# Crystal-field contraction of radii and the double hump in energies

**Problem.** An ion M with $N$ d electrons lies at the centre of a regular octahedron of anions in an ionic crystal. Find the changes in the metal–ligand distance and in the lattice energy caused by the splitting of the d shell. Show how both vary from $d^0$ to $d^{10}$ for high spin, extend the result to hydration energies, and evaluate it for a model KMF₃ perovskite.

## Premises and conventions

1. **Geometry.** The nuclei are at rest and the external pressure is zero. There is one ion M per formula unit, on a site of symmetry $O_h$. The crystal is constrained to deform by uniform scaling, so the metal–ligand distance $R$ is the single coordinate.
2. **The d shell.** The five d orbitals share one radial function, which is independent of $R$ and confined to $r<R$. The surrounding ions act on them as point charges, in first-order perturbation theory within the shell.
3. **Spin.** The ion has the highest spin that $N$ allows. Its electron repulsion energy is taken to depend on $N$ and the total spin alone and to be the same as in the free ion. It therefore cancels from the lattice energy.
4. **Reference energy.** With the d shell spherically averaged, the energy per formula unit relative to the separated ions has the Born form
$$U_0(R)=-\frac{A}{R}+\frac{B}{R^m},\qquad A>0,\quad B>0,\quad m>1. \tag{1}$$
Along the series $A$ and $m$ are fixed and $B$ varies smoothly with $N$.

The lattice energy $L$ is minus the minimum of the total energy, so binding means $L>0$. The crystal-field stabilisation energy (CFSE), written $C$, is positive when it lowers the energy. We write $\kappa=e^2/4\pi\varepsilon_0$, with $e$ the elementary charge.

## Step 1. The splitting and its dependence on distance

Place six charges $-qe$, with $q>0$, at distance $R$ on the positive and negative Cartesian axes. For $r<R$ the Legendre expansion gives the potential energy of an electron as

$$V(\mathbf r)=q\kappa\sum_{l=0}^{\infty}\frac{r^l}{R^{l+1}}\sum_{i=1}^{6}P_l(\cos\gamma_i),$$

where $\gamma_i$ is the angle between $\mathbf r$ and the direction of ligand $i$. The six cosines are $\pm\hat x,\pm\hat y,\pm\hat z$, with $\hat x=x/r$ and so on.

Terms of odd $l$ cancel between opposite ligands. Terms with $l>4$ have no matrix elements within the d shell, by the triangle rule for angular momenta. Using $\hat x^2+\hat y^2+\hat z^2=1$ and writing $S=\hat x^4+\hat y^4+\hat z^4$, the sums for $l=2$ and $l=4$ are

$$\sum_i P_2=3-3=0,\qquad \sum_i P_4=\frac{35S-30+9}{4}=\frac{35}{4}\left(S-\frac35\right).$$

Within the d shell the potential is therefore

$$V=\frac{6q\kappa}{R}+\frac{35\,q\kappa\,r^4}{4R^5}\left(S-\frac35\right). \tag{2}$$

The first term shifts all five orbitals equally. It is already contained in $-A/R$, where M enters with its net charge, and must not be counted again.

The five real d orbitals differ from one another in their behaviour under the reflections $x\to-x$, $y\to-y$, $z\to-z$ and $x\leftrightarrow y$. These leave $V$ unchanged, so $V$ is diagonal in that basis. Cubic symmetry groups the orbitals into a triplet $t_{2g}$ ($xy$, $yz$, $zx$) and a doublet $e_g$ ($x^2-y^2$, $3z^2-r^2$), and one member of each set suffices. Averages over the unit sphere follow from

$$\overline{\hat x^{2a}\hat y^{2b}\hat z^{2c}}=\frac{(2a-1)!!\,(2b-1)!!\,(2c-1)!!}{(2a+2b+2c+1)!!},\qquad (-1)!!=1.$$

They give

$$\langle S\rangle_{xy}=\frac{\overline{\hat x^2\hat y^2S}}{\overline{\hat x^2\hat y^2}}=\frac{33/945}{1/15}=\frac{11}{21},$$

$$\langle S\rangle_{x^2-y^2}=\frac{\overline{(\hat x^2-\hat y^2)^2S}}{\overline{(\hat x^2-\hat y^2)^2}}=\frac{180/945}{4/15}=\frac57 .$$

The factor $\tfrac{35}{4}(\langle S\rangle-\tfrac35)$ is then $-\tfrac23$ for $t_{2g}$ and $+1$ for $e_g$. The second term of (2) thus shifts the levels by

$$E(t_{2g})=-\tfrac25\Delta,\qquad E(e_g)=+\tfrac35\Delta,\qquad \Delta=\frac{5\,q\kappa\langle r^4\rangle}{3R^5}. \tag{3}$$

Since $3(-\tfrac25)+2(\tfrac35)=0$, a spherically averaged shell gains nothing from the splitting. The splitting energy can therefore be added to (1) without double counting.

Each further shell of ions also has $O_h$ symmetry and lies at a distance proportional to $R$. There is no cubic invariant with $l=2$, and $S-\tfrac35$ is the single one with $l=4$. Further shells consequently change the prefactor of $\Delta$ and preserve the power $R^{-5}$. We write

$$\Delta(R)=\Delta_0\left(\frac{R_0}{R}\right)^n, \tag{4}$$

where $R_0$ is the minimum of $U_0$ and $n=5$ for point charges. The exponent is kept general below, with the further premises $\Delta_0>0$ and $0<n<m$.

## Step 2. The stabilisation energy for high spin

With $N_t$ electrons in $t_{2g}$ and $N_e$ in $e_g$, equations (3) and (4) give the crystal-field energy

$$U_{\rm cf}(R)=-C\left(\frac{R_0}{R}\right)^n,\qquad C=f_N\Delta_0,\qquad f_N=\frac{2N_t-3N_e}{5}. \tag{5}$$

Thus $C$ is the CFSE evaluated at the reference distance $R_0$.

For $N\le5$ all spins are parallel, so the Pauli principle admits one electron per orbital. The lowest energy results from filling the three $t_{2g}$ orbitals first and the two $e_g$ orbitals next. For $N>5$, five electrons of one spin occupy all the orbitals and contribute zero. The remaining $N-5$ repeat the same sequence, so $f_{N+5}=f_N$.

| $N$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 | 9 | 10 |
|---|---|---|---|---|---|---|---|---|---|---|---|
| $N_t$ | 0 | 1 | 2 | 3 | 3 | 3 | 4 | 5 | 6 | 6 | 6 |
| $N_e$ | 0 | 0 | 0 | 0 | 1 | 2 | 2 | 2 | 2 | 3 | 4 |
| $f_N$ | 0 | 2/5 | 4/5 | 6/5 | 3/5 | 0 | 2/5 | 4/5 | 6/5 | 3/5 | 0 |

## Step 3. The reference crystal

Let $U_C=-A/R_0$ be the Coulomb energy at the reference distance. The condition

$$U_0'(R_0)=\frac{A}{R_0^2}-\frac{mB}{R_0^{m+1}}=0$$

fixes the repulsion energy there as $B/R_0^m=|U_C|/m$. The reference lattice energy is then

$$L_0=-U_0(R_0)=\frac{m-1}{m}\,|U_C|, \tag{6}$$

and the curvature is

$$K=U_0''(R_0)=-\frac{2A}{R_0^3}+\frac{m(m+1)B}{R_0^{m+2}}=\frac{(m-1)|U_C|}{R_0^2}. \tag{7}$$

It is positive because $m>1$, so $R_0$ is a minimum.

## Step 4. The contraction

Introduce the dimensionless distance $s=R/R_0$ and the dimensionless stabilisation $\eta=C/|U_C|$. The total energy $U=U_0+U_{\rm cf}$ becomes

$$\frac{U}{|U_C|}=u(s,\eta)=-\frac1s+\frac{1}{m\,s^m}-\frac{\eta}{s^n}. \tag{8}$$

Its derivative is

$$\frac{\partial u}{\partial s}=\frac{s^{m-1}+n\eta\,s^{m-n}-1}{s^{m+1}},$$

so the equilibrium value $s_*$ satisfies

$$s_*^{\,m-1}+n\eta\,s_*^{\,m-n}=1. \tag{9}$$

**Existence and sign.** For $m>1$, $m>n$ and $\eta\ge0$, the left side of (9) rises strictly from zero to infinity as $s$ increases. There is therefore a single root. The derivative of $u$ changes there from negative to positive, so the root is the minimum of $u$.

At $s=1$ the left side equals $1+n\eta$, which exceeds 1 for $\eta>0$. Hence $s_*<1$: a positive CFSE shortens the bond. Raising $\eta$ raises the left side at every $s$, so $s_*$ decreases as $\eta$ grows.

**Size.** At $\eta=0$ and $s=1$ the left side of (9) has the nonzero slope $m-1$. By the implicit function theorem, $\delta=s_*-1$ has a power series $\delta=a_1\eta+a_2\eta^2+\dots$ Expanding (9) through second order gives

$$(m-1)\delta+\tfrac12(m-1)(m-2)\delta^2+n\eta+n(m-n)\eta\,\delta=O(\eta^3).$$

The coefficients of $\eta$ and $\eta^2$ must vanish separately:

$$(m-1)a_1+n=0,$$

$$(m-1)a_2+\tfrac12(m-1)(m-2)a_1^2+n(m-n)a_1=0.$$

Solving them in turn, with $\delta R=R-R_0$ at equilibrium,

$$\frac{\delta R}{R_0}=-\frac{n}{m-1}\,\eta+\frac{n^2(m-2n+2)}{2(m-1)^2}\,\eta^2+O(\eta^3). \tag{10}$$

To first order in $\eta$, therefore,

$$\boxed{\frac{\delta R}{R_0}=-\frac{n\,C}{(m-1)\,|U_C|}} \tag{11}$$

By (7) this is $\delta R=-(nC/R_0)/K$, the inward crystal-field force divided by the stiffness of the reference crystal. If ionic radii are defined by $R=r_{\rm M}+r_{\rm X}$ with a fixed anion radius $r_{\rm X}$, the cation radius changes by the same amount, $\delta r_{\rm M}=\delta R$.

## Step 5. The lattice energy

Define the departure from the reference value as

$$D=L-L_0=|U_C|\,\bigl[u(1,0)-u(s_*,\eta)\bigr]. \tag{12}$$

Because $\partial u/\partial s=0$ at equilibrium, the motion of the minimum drops out of the total derivative:

$$\frac{d}{d\eta}\,u\bigl(s_*(\eta),\eta\bigr)=\frac{\partial u}{\partial\eta}=-s_*^{-n}.$$

Integration from $\eta=0$ gives

$$D=|U_C|\int_0^{\eta}s_*(\eta')^{-n}\,d\eta'. \tag{13}$$

By Step 4 the integrand increases from 1 to $(R_0/R)^n$, where $R$ is now the equilibrium distance. It follows that

$$C\le D\le C\left(\frac{R_0}{R}\right)^n. \tag{14}$$

The gain in lattice energy thus lies between the CFSE at the reference distance and the CFSE at the contracted distance.

From (10), $s_*^{-n}=1+n^2\eta/(m-1)+O(\eta^2)$. Inserting this in (13) yields

$$\boxed{D=C+\frac{n^2C^2}{2(m-1)\,|U_C|}+O\!\left(|U_C|\,\eta^3\right)} \tag{15}$$

**In first order the lattice energy exceeds its reference value by the CFSE itself**, whatever the exponents $m$ and $n$.

The contraction first affects the energy in second order. Shortening the bond deepens the crystal-field term by $nC|\delta R|/R_0=n^2C^2/[(m-1)|U_C|]$. It also costs the elastic energy $\tfrac12K\,\delta R^2$, which by (7) and (11) is half of that amount. The other half is the second term of (15).

## Step 6. The double hump

**The smooth curve.** At $d^0$, $d^5$ and $d^{10}$ we have $f_N=0$, so $R=R_0$ and $L=L_0$ to all orders in $\eta$. These three members lie on the reference curves. If $L_0(N)$ is a polynomial of at most second degree, their lattice energies determine it by Lagrange interpolation:

$$L_0(N)=\frac{(N-5)(N-10)}{50}L(0)-\frac{N(N-10)}{25}L(5)+\frac{N(N-5)}{50}L(10). \tag{16}$$

**The departures.** To first order, equations (5), (11) and (15) give

$$L(N)-L_0(N)=f_N\Delta_0,\qquad \frac{\delta R}{R_0}=-\frac{n}{m-1}\,\frac{\Delta_0}{|U_C|}\,f_N. \tag{17}$$

For constant $\Delta_0$, the energy departure rises by $\tfrac25\Delta_0$ with each added $t_{2g}$ electron and falls by $\tfrac35\Delta_0$ with each added $e_g$ electron. It forms two humps separated by a zero at $d^5$, with peaks of $\tfrac65\Delta_0$ at **$d^3$ and $d^8$**. The distances show two corresponding dips below $R_0(N)$.

The peak positions survive a variation of $\Delta_0$ along the series. In each half of the series the second largest $f_N$ is $\tfrac45$, and the largest is $\tfrac32$ times that. The first-order peaks therefore remain at $d^3$ and $d^8$ if, within each half, the largest $\Delta_0$ is less than $\tfrac32$ times the smallest. The same condition on $\Delta_0/|U_C|$ places the largest relative contractions there.

**Maxima of the lattice energy itself.** Suppose that $\Delta_0$ is constant and $L_0$ is linear in $N$ with slope $\sigma$. The first-order increments of $L$ are then $\sigma+\tfrac25\Delta_0$ and $\sigma-\tfrac35\Delta_0$. The lattice energy has local maxima at $d^3$ and $d^8$ when the first is positive and the second negative, that is, when

$$-\tfrac25\Delta_0<\sigma<\tfrac35\Delta_0. \tag{18}$$

## Step 7. Hydration energies

Consider a high-spin ion in a regular octahedron of water molecules. Take as a premise that its energy, relative to the gaseous ion and the pure solvent, is $U_0(R)+U_{\rm cf}(R)$ with $U_{\rm cf}$ given by (5). Here $U_0$ may be any smooth function that varies smoothly with $N$ and has a minimum at $R_0$ with curvature $K>0$. Through second order in the small quantities $C$ and $\delta R$,

$$U=U_0(R_0)+\tfrac12K\,\delta R^2-C+\frac{nC}{R_0}\,\delta R.$$

Setting the derivative with respect to $\delta R$ to zero and substituting back gives

$$\delta R=-\frac{nC}{KR_0}+O(C^2),\qquad U_{\min}=U_0(R_0)-C-\frac{n^2C^2}{2KR_0^2}+O(C^3). \tag{19}$$

The energy released on hydration, $-U_{\min}$, thus exceeds its smooth $d^0$–$d^5$–$d^{10}$ curve by $C$ in first order. It has the same two humps, under the conditions on $\Delta_0$ found in Step 6. With the Born curvature (7), equation (19) reproduces (11) and (15).

## Step 8. Numerical illustration: a model KMF₃ perovskite

Take a cubic perovskite of cell edge $2R$ with the formal charges K⁺, M²⁺ and F⁻. Each M has six F neighbours at distance $R$, and $n=5$.

**Coulomb coefficient.** Label the points of a simple cubic grid of spacing $R$ by integers $(i,j,k)$, with M at the origin. Points with zero, one, two and three odd indices hold M, F, nothing and K respectively. Their charge numbers $+2,-1,0,+1$ are reproduced by

$$\tfrac12\left[(-1)^{i+j}+(-1)^{j+k}+(-1)^{k+i}+(-1)^{i+j+k}\right].$$

The four sign patterns are orthogonal over the eight points of a cell, so cross terms vanish from the sum over pairs. Each pattern carries the weight $\tfrac12\cdot8\cdot(\tfrac12)^2=1$, where the first factor corrects for counting pairs twice. The first three patterns contribute equally by symmetry. Hence $A=\mathcal M\kappa$, with the Madelung constant

$$\mathcal M=-\sum_{(i,j,k)\ne(0,0,0)}\frac{3(-1)^{i+j}+(-1)^{i+j+k}}{\sqrt{i^2+j^2+k^2}}.$$

We define this conditionally convergent sum by inserting $1/\rho=(2/\sqrt\pi)\int_0^\infty e^{-\rho^2t^2}dt$ and summing under the integral. The sums over the three indices then factorise:

$$\mathcal M=\frac{2}{\sqrt\pi}\int_0^\infty\left(4-3\theta_-^2\theta_+-\theta_-^3\right)dt,\qquad \theta_\pm(t)=\sum_{j=-\infty}^{\infty}(\pm1)^je^{-j^2t^2}.$$

Quadrature gives $\mathcal M$ = 6.1887, so $A$ = 89.12 eV Å.

**Assumed parameters.** The following values are assumed, and the results belong to the model they define.

- The Born exponent is $m$ = 9.
- The splitting is $\Delta_0$ = 1.0 eV for every $N$.
- The reference distance is 2.20 Å at $d^0$ and 2.05 Å at $d^{10}$, with $1/R_0$ linear in $N$ between them.

By (6), $L_0$ is then linear in $N$, so (16) applies. Its slope is $\sigma$ = 0.263 eV per electron, which satisfies (18).

**Solution without expansion.** For these exponents, (9) reads $s_*^8+5\eta s_*^4=1$. This is a quadratic in $s_*^4$, whose positive root gives

$$s_*=\left(\sqrt{1+\tfrac{25}{4}\eta^2}-\tfrac52\eta\right)^{1/4}. \tag{20}$$

Equations (8) and (12) then give $D$.

**The $d^3$ member.** Here $R_0$ = 2.1527 Å, $|U_C|$ = 41.40 eV and $C=\tfrac65\Delta_0$ = 1.200 eV, so $\eta$ = 0.0290.

Equation (11) gives a relative contraction $\tfrac58\eta$ of 1.81 %, or 0.0390 Å. Equation (20) gives 0.0386 Å, so the first-order value is too large by 1.0 %.

The second-order term of (15) adds 0.054 eV to $C$, for a sum of 1.254 eV. The unexpanded value is $D$ = 1.256 eV, which lies between the bounds 1.200 eV and 1.314 eV set by (14).

**The whole series.** In the table, $R$, $D$ and $L$ are calculated from (20) and (12).

| $N$ | $R_0$ (Å) | $-\delta R$ from (11) (Å) | $-\delta R$ from (20) (Å) | $R$ (Å) | $L_0$ (eV) | $C$ (eV) | $D$ (eV) | $L$ (eV) |
|---|---|---|---|---|---|---|---|---|
| 0 | 2.200 | 0 | 0 | 2.200 | 36.01 | 0 | 0 | 36.01 |
| 1 | 2.184 | 0.0134 | 0.0133 | 2.171 | 36.27 | 0.400 | 0.406 | 36.68 |
| 2 | 2.168 | 0.0264 | 0.0262 | 2.142 | 36.53 | 0.800 | 0.825 | 37.36 |
| 3 | 2.153 | 0.0390 | 0.0386 | 2.114 | 36.80 | 1.200 | 1.256 | 38.05 |
| 4 | 2.137 | 0.0192 | 0.0191 | 2.118 | 37.06 | 0.600 | 0.614 | 37.67 |
| 5 | 2.122 | 0 | 0 | 2.122 | 37.32 | 0 | 0 | 37.32 |
| 6 | 2.107 | 0.0125 | 0.0124 | 2.095 | 37.59 | 0.400 | 0.406 | 37.99 |
| 7 | 2.093 | 0.0246 | 0.0244 | 2.068 | 37.85 | 0.800 | 0.824 | 38.67 |
| 8 | 2.078 | 0.0364 | 0.0360 | 2.042 | 38.11 | 1.200 | 1.254 | 39.37 |
| 9 | 2.064 | 0.0179 | 0.0178 | 2.046 | 38.38 | 0.600 | 0.613 | 38.99 |
| 10 | 2.050 | 0 | 0 | 2.050 | 38.64 | 0 | 0 | 38.64 |

The M–F distance of the model has local minima at $d^3$ and $d^8$, which lie 0.0386 Å and 0.0360 Å below the smooth curve. Its lattice energy has local maxima at the same two configurations, 1.256 eV and 1.254 eV above the line through $d^0$, $d^5$ and $d^{10}$.

As $N$ runs from 0 to 10, with $\Delta_0$ = 1.0 eV and $m$ = 9 held fixed, the plotted lattice energy $L$ forms two humps above the reference line $L_0$ and returns to it at $d^5$. The first-order values $L_0+C$, joined by straight segments between integer $N$, account for nearly all of each hump. The points calculated from (20) and (12) lie above them by at most 0.056 eV, which is the extra binding gained by the contraction.

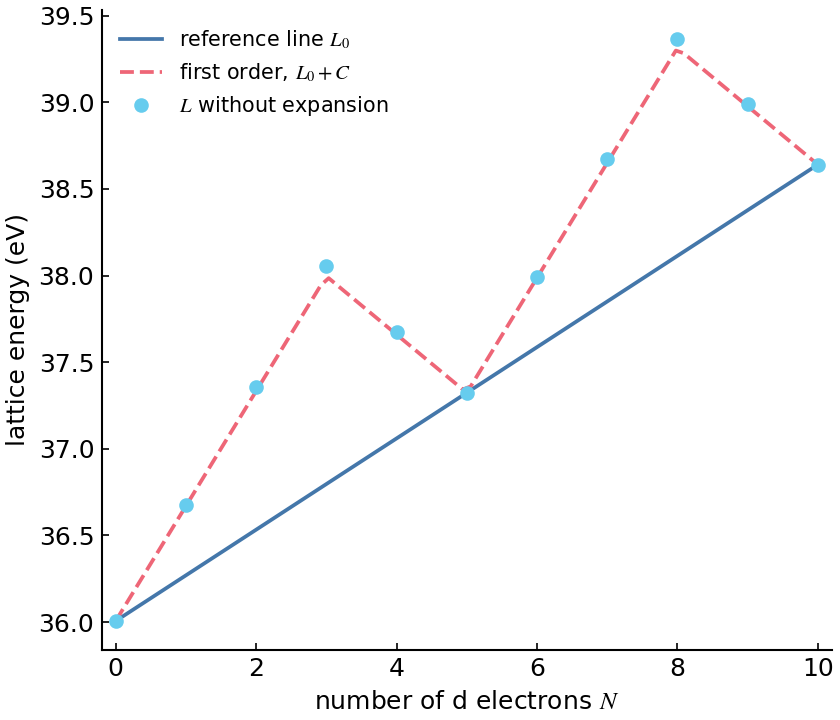

